# Ion-sound truncation of a parabolic electronegative core

In a planar electronegative core with $\alpha=n_-/n_e=\alpha_0(1-x^2/l^2)$, $\alpha\gg1$ and positive-ion flux coefficient $2D_+$, the drift speed given by diffusion theory reaches the ion-sound speed $c_i=\sqrt{2eT_i/M}$ at

$$\frac{x_c}{l}=\sqrt{1+\delta^2}-\delta,\qquad \delta=\frac{2D_+}{c_i l}. \tag{1}$$

At this point $\alpha$ is still positive. The derivation below obtains the flux coefficient and $c_i$ from the same force balance, locates the crossing, and shows that the parabola cannot be continued beyond it.

## 1. Premises and conventions

The plasma is steady and varies along $x$ alone. It is symmetric about $x=0$, and the half $x\ge0$ is treated, with outward velocities positive. A prime denotes $d/dx$. Temperatures are in volts, so that $eT$ is an energy, and $e>0$. The densities of electrons, negative ions and positive ions are $n_e$, $n_-$ and $n_+$. The premises are:

1. The ions are singly charged and the core is quasineutral, $n_+=n_e+n_-=n_e(1+\alpha)$.
2. Electrons and negative ions are isothermal, with temperatures $T_e$ and $T_i$. For each of them the electric force balances the pressure gradient.
3. Positive ions have mass $M$, uniform temperature $T_i$ and drift speed $u$. Collisions with the gas exert a friction force $M\nu u$ per ion, with constant $\nu$.
4. Positive ions are produced at rest at a rate $S\ge0$ per volume. They are lost in the volume at a rate $L\ge0$, and the lost ions carry the local drift momentum.
5. The ratio $\gamma=T_e/T_i$ is much larger than 1, and $\alpha\gg1$ up to the truncation point. Also $\ln(\alpha_0/\alpha)\ll\gamma-1$ there.
6. The diffusion profile is $\alpha=\alpha_0(1-x^2/l^2)$. The length $l$ is the half-width at which this parabola would reach zero.

## 2. Electric field and total force on the positive ions

Premise 2 gives two expressions for the same field $E$:

$$E=-T_e\frac{n_e'}{n_e}=-T_i\frac{n_-'}{n_-}. \tag{2}$$

Hence

$$\frac{n_e'}{n_e}=\frac1\gamma\,\frac{n_-'}{n_-}. \tag{3}$$

Differentiating the quasineutrality condition and inserting (3) gives

$$n_+'=n_-'+n_e'=n_-'\left(1+\frac{1}{\gamma\alpha}\right)=n_-'\,\frac{1+\gamma\alpha}{\gamma\alpha}. \tag{4}$$

The electric force per volume on the positive ions follows from the second form of (2), from $n_+/n_-=(1+\alpha)/\alpha$ and from (4):

$$e n_+E=-eT_i\,\frac{1+\alpha}{\alpha}\,n_-'=-eT_i\,\frac{\gamma(1+\alpha)}{1+\gamma\alpha}\,n_+'. \tag{5}$$

Their own pressure contributes $-eT_i n_+'$. The sum of the two forces is

$$e n_+E-eT_i n_+'=-\kappa\,eT_i\,n_+',\qquad \kappa=1+\frac{\gamma(1+\alpha)}{1+\gamma\alpha}=2+\frac{\gamma-1}{1+\gamma\alpha}. \tag{6}$$

For $\gamma>1$ the last fraction is positive and smaller than $\gamma/(\gamma\alpha)=1/\alpha$. Therefore

$$2<\kappa<2+\frac1\alpha, \tag{7}$$

and $\alpha\gg1$ gives $\kappa\to2$. One unit of $\kappa$ comes from the positive-ion pressure. The other comes from the field that confines the negative ions.

The variation of the electron density follows from (3). Since $n_-=\alpha n_e$, the logarithmic derivative of $n_-$ is $n_e'/n_e+\alpha'/\alpha$, so that

$$\frac{n_e'}{n_e}=\frac{1}{\gamma-1}\,\frac{\alpha'}{\alpha},\qquad n_e=n_{e0}\left(\frac{\alpha}{\alpha_0}\right)^{1/(\gamma-1)}, \tag{8}$$

where $n_{e0}$ is the electron density at $x=0$. Under premise 5 the exponent makes $n_e\to n_{e0}$. The logarithmic gradient of the positive-ion density is

$$\frac{n_+'}{n_+}=\frac{\alpha'}{1+\alpha}+\frac{n_e'}{n_e}
=\frac{\alpha'}{\alpha}\left(\frac{\alpha}{1+\alpha}+\frac{1}{\gamma-1}\right)\to\frac{\alpha'}{\alpha}. \tag{9}$$

To leading order the core is thus described by

$$\kappa=2,\qquad n_+=n_{e0}\,\alpha. \tag{10}$$

## 3. Momentum balance and the diffusion flux

Continuity of the positive ions reads

$$(n_+u)'=S-L\equiv G. \tag{11}$$

Production at rest adds no momentum, while volume loss removes $MLu$. The momentum balance is therefore

$$(Mn_+u^2)'=-\kappa eT_i n_+'-M\nu n_+u-MLu. \tag{12}$$

By the product rule and (11), $(n_+u^2)'=u(n_+u)'+n_+uu'=u(S-L)+n_+uu'$. The terms in $L$ cancel, which leaves

$$n_+uu'=-\kappa\frac{eT_i}{M}\,n_+'-\nu n_+u-Su. \tag{13}$$

Diffusion theory drops the inertia term $n_+uu'$ and the term $Su$, which is the momentum needed to accelerate new ions to the drift speed. With $D_+=eT_i/(M\nu)$, the remaining two terms give

$$\Gamma_+=n_+u=-\kappa D_+n_+'\;\to\;-2D_+n_+'. \tag{14}$$

This is the origin of the coefficient $2D_+$.

Inserting (10) and the parabola into (14) gives a flux proportional to $x$, and (11) then fixes the net production that this profile requires:

$$\Gamma_+=\frac{4D_+n_{e0}\alpha_0}{l^2}\,x,\qquad G=\frac{4D_+n_{e0}\alpha_0}{l^2}>0. \tag{15}$$

The parabola thus belongs to a spatially uniform net production of positive ions.

## 4. The ion-sound speed

The full balance (13) contains a characteristic speed. Set $\kappa=2$ and define

$$c_i^2=\frac{2eT_i}{M}=2D_+\nu. \tag{16}$$

Continuity gives $n_+u'=G-un_+'$. Multiplying by $u$ and substituting into (13) yields

$$uG-u^2n_+'=-c_i^2n_+'-\nu n_+u-Su,$$

and collecting the density gradient on the left gives

$$(c_i^2-u^2)\,n_+'=-u\,(\nu n_++S+G). \tag{17}$$

For $u>0$, $S\ge0$ and $G>0$ the right-hand side is negative. Three cases follow.

- If $u<c_i$, then $n_+'<0$: the density falls outward.
- As $u\to c_i$ from below, with $n_+$ remaining positive, $n_+'\to-\infty$. The quasineutral equations then have no finite density gradient.
- If $u>c_i$, then $n_+'>0$: a density that falls outward is incompatible with the momentum balance.

The speed $c_i$ is the ion-sound speed of this three-component fluid in the limit $\alpha\gg1$. The factor 2 under its root is the same $\kappa$ that appears in the diffusion flux. Using (16), the parameter $\delta$ can be written as

$$\delta=\frac{2D_+}{c_il}=\frac{c_i}{\nu l}. \tag{18}$$

It compares the distance $c_i/\nu$, travelled at speed $c_i$ during the friction time $1/\nu$, with the half-width $l$.

## 5. Crossing point on the parabola

Let $\xi=x/l$. From (10) and (14), the drift speed that diffusion theory assigns to the parabola is

$$u=-2D_+\frac{\alpha'}{\alpha}=\frac{4D_+}{l}\,\frac{\xi}{1-\xi^2}=2\delta c_i\,\frac{\xi}{1-\xi^2}. \tag{19}$$

The central value $\alpha_0$ and the density $n_{e0}$ have cancelled. The derivative

$$\frac{du}{d\xi}=2\delta c_i\,\frac{1+\xi^2}{(1-\xi^2)^2} \tag{20}$$

is positive for $0\le\xi<1$. The speed therefore rises monotonically from zero at the centre and grows without bound as $\xi\to1$. It equals $c_i$ at exactly one point $\xi_c$ between these limits. Setting $u=c_i$ in (19) gives

$$\xi_c^2+2\delta\xi_c-1=0. \tag{21}$$

The product of the two roots is $-1$, so one root is positive and the other negative. The positive root is

$$\xi_c=\sqrt{1+\delta^2}-\delta=\frac{1}{\sqrt{1+\delta^2}+\delta}, \tag{22}$$

which is (1). The second form shows that $0<\xi_c<1$ for every $\delta>0$.

The value of $\alpha$ at the crossing follows from (21), which states that $1-\xi_c^2=2\delta\xi_c$:

$$\alpha_c=\alpha_0(1-\xi_c^2)=2\delta\xi_c\,\alpha_0>0. \tag{23}$$

The crossing therefore lies inside the point where the parabola reaches zero. Since $\alpha$ decreases outward, the premise $\alpha\gg1$ holds throughout the retained core if

$$2\delta\xi_c\,\alpha_0\gg1. \tag{24}$$

A large central $\alpha_0$ is thus not sufficient by itself: at fixed $\alpha_0$, condition (24) fails as $\delta\to0$.

## 6. Why the parabola ends there

For $\xi>\xi_c$ the parabola has $n_+'<0$, while (19) assigns it $u>c_i$. The left-hand side of (17) is then positive and the right-hand side negative. At $\xi=\xi_c$ the left-hand side vanishes and the right-hand side does not. No part of the parabola at or beyond $\xi_c$ can therefore satisfy the momentum balance from which the diffusion flux was obtained.

The size of the dropped terms shows how this failure develops. Relative to the friction term $\nu n_+u$, inertia on the parabola is

$$I(\xi)=\frac{n_+uu'}{\nu n_+u}=\frac{u'}{\nu}=2\delta^2\,\frac{1+\xi^2}{(1-\xi^2)^2}, \tag{25}$$

where (20) and $c_i/(\nu l)=\delta$ were used. The ratio equals $2\delta^2$ at the centre and increases outward. A diffusion description of the central region therefore requires $2\delta^2\ll1$.

At the crossing, (21) turns (25) into

$$I(\xi_c)=\frac{1+\xi_c^2}{2\xi_c^2}=\sqrt{1+\delta^2}\left(\sqrt{1+\delta^2}+\delta\right)>1. \tag{26}$$

The second form uses $(1+\xi_c^2)/(2\xi_c)=\sqrt{1+\delta^2}$, which is half the sum of $\xi_c$ and $1/\xi_c$ from (22). Inertia thus already exceeds friction where the diffusion speed equals $c_i$.

The point $\xi_I$ at which the two are equal follows from $I=1$. With $w=1-\xi_I^2$, (25) becomes $w^2+2\delta^2w-4\delta^2=0$, whose positive root gives

$$\xi_I^2=1-\delta\left(\sqrt{\delta^2+4}-\delta\right),\qquad 2\delta^2<1. \tag{27}$$

The stated condition ensures $I(0)<1$, so that the point exists away from the centre. Because $I$ increases outward and $I(\xi_c)>1$, it follows that $\xi_I<\xi_c$.

The second dropped term, $Su$, has the ratio $S/(\nu n_+)$ to friction. Since $S=G+L\ge G$, (15) and (16) give

$$\frac{S}{\nu n_+}\ge\frac{G}{\nu n_+}=\frac{2\delta^2}{1-\xi^2}, \tag{28}$$

which equals $\delta/\xi_c$ at the crossing. This term adds to the inertia and has the same sign.

Equation (22) is accordingly an outer limit for the diffusion profile and a truncation rule. The speed in it is taken from the diffusion solution, and the equation does not give the position of the singular point of the full balance (17).

## 7. Properties of the truncated core

The truncated model keeps the parabola for $0\le x\le x_c=\xi_cl$. The flux leaving this region can be written in two ways, by (15) and by the crossing condition:

$$\Gamma_+(x_c)=Gx_c=n_{e0}\,\alpha_c\,c_i. \tag{29}$$

The two forms agree because $4D_+/l=2\delta c_i$ and $\alpha_c=2\delta\xi_c\alpha_0$. The first is the net production within the half-core, and the second is the flux through its edge at the ion-sound speed.

With $n_e=n_{e0}$, the fraction of the full parabola's negative ions that lies within the cut is

$$f=\frac{\int_0^{\xi_c}(1-\xi^2)\,d\xi}{\int_0^1(1-\xi^2)\,d\xi}=\frac{3\xi_c-\xi_c^3}{2}. \tag{30}$$

For small $\delta$, expansion of the root in (22) gives

$$\xi_c=1-\delta+\frac{\delta^2}{2}+O(\delta^4),\qquad
l-x_c=\frac{c_i}{\nu}\left(1-\frac{\delta}{2}+O(\delta^3)\right). \tag{31}$$

To leading order, the discarded strip is as wide as the distance an ion travels at $c_i$ in one friction time. This width does not depend on $l$. At fixed ion temperature and fixed friction rate coefficient, $\nu$ is proportional to the gas density, so the strip narrows in inverse proportion to the gas density.

## 8. Numerical illustration: an O₂ plasma

Consider a model O₂ plasma at 5 mTorr with core half-width $l=$ 3 cm and positive ions O₂⁺ of mass 32 amu. The following parameters are assumed:

- gas temperature 300 K, shared by both ion species
- electron temperature 3 V
- friction rate coefficient $K=$ 7 × 10⁻¹⁰ cm³/s, defined by $\nu=Kn_g$
- central ratio $\alpha_0=$ 100

The results below are those of this model.

The ideal-gas law gives the gas density $n_g=p/(k_BT_g)=$ 1.61 × 10²⁰ m⁻³, where $T_g$ is the gas temperature in kelvin. The ion temperature in volts is $T_i=k_BT_g/e=$ 0.0259 V. The remaining quantities follow from the formulas above.

| Quantity | Value |
|---|---|
| Friction frequency $\nu$ | 1.13 × 10⁵ s⁻¹ |
| Diffusion coefficient $D_+$ | 0.692 m²/s |
| Ion-sound speed $c_i$ | 395 m/s |
| Parameter $\delta$ | 0.117 |
| Crossing $\xi_c=x_c/l$ | 0.890 |
| Truncation position $x_c$ | 2.67 cm |
| Discarded strip $l-x_c$ | 3.30 mm |
| Edge ratio $\alpha_c$ | 20.8 |
| Retained fraction $f$ | 0.983 |

The premises can be checked with the same numbers. The edge ratio $\alpha_c$ exceeds 10, as (24) requires for a large-$\alpha$ description. With $\gamma=$ 116, equation (8) gives a fall in electron density of 1.36 percent between the centre and the cut. Inertia is 0.0273 of friction at the centre, equals friction at $x=$ 2.65 cm, and is 1.13 times friction at $x_c$.

Where does the diffusion speed reach the ion-sound speed, and how much of the central $\alpha$ remains there? The drift speed (19), divided by $c_i$, and the parabola $\alpha/\alpha_0$ are plotted against $x$ for the O₂ model, with $l=$ 3 cm and $\delta=$ 0.117 held fixed. The speed rises slowly over most of the core and steeply near its edge, and it reaches $c_i$ at $x_c=$ 2.67 cm, where $\alpha/\alpha_0$ is still 0.208.

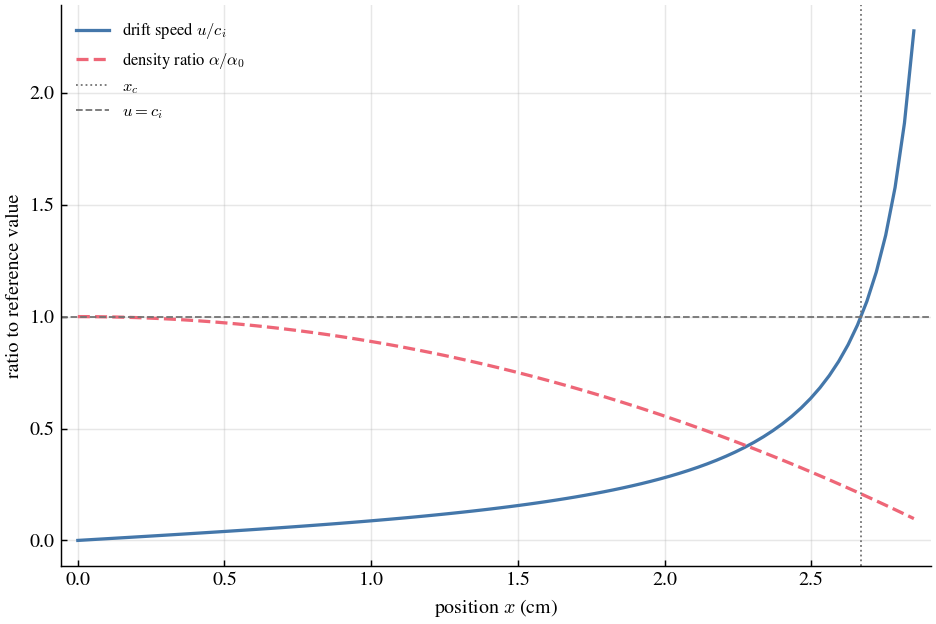

The effect of finite $\alpha$ and $\gamma$ can be calculated by keeping $\kappa$ from (6) and the electron density from (8) on the same parabola. Both the flux coefficient and the squared sound speed then contain the local $\kappa$, and the crossing condition $\kappa D_+|n_+'|/n_+=\sqrt{\kappa eT_i/M}$ becomes

$$\sqrt{\frac{\kappa}{2}}\;\delta\,l\,\frac{|n_+'|}{n_+}=1. \tag{32}$$

Its numerical root is $x/l=$ 0.8927, compared with 0.8900 from (22). The two differ by less than one hundredth of the half-width. In this model, the diffusion parabola is therefore cut at $x_c=$ 2.67 cm, where $\alpha$ has fallen from 100 to 20.8.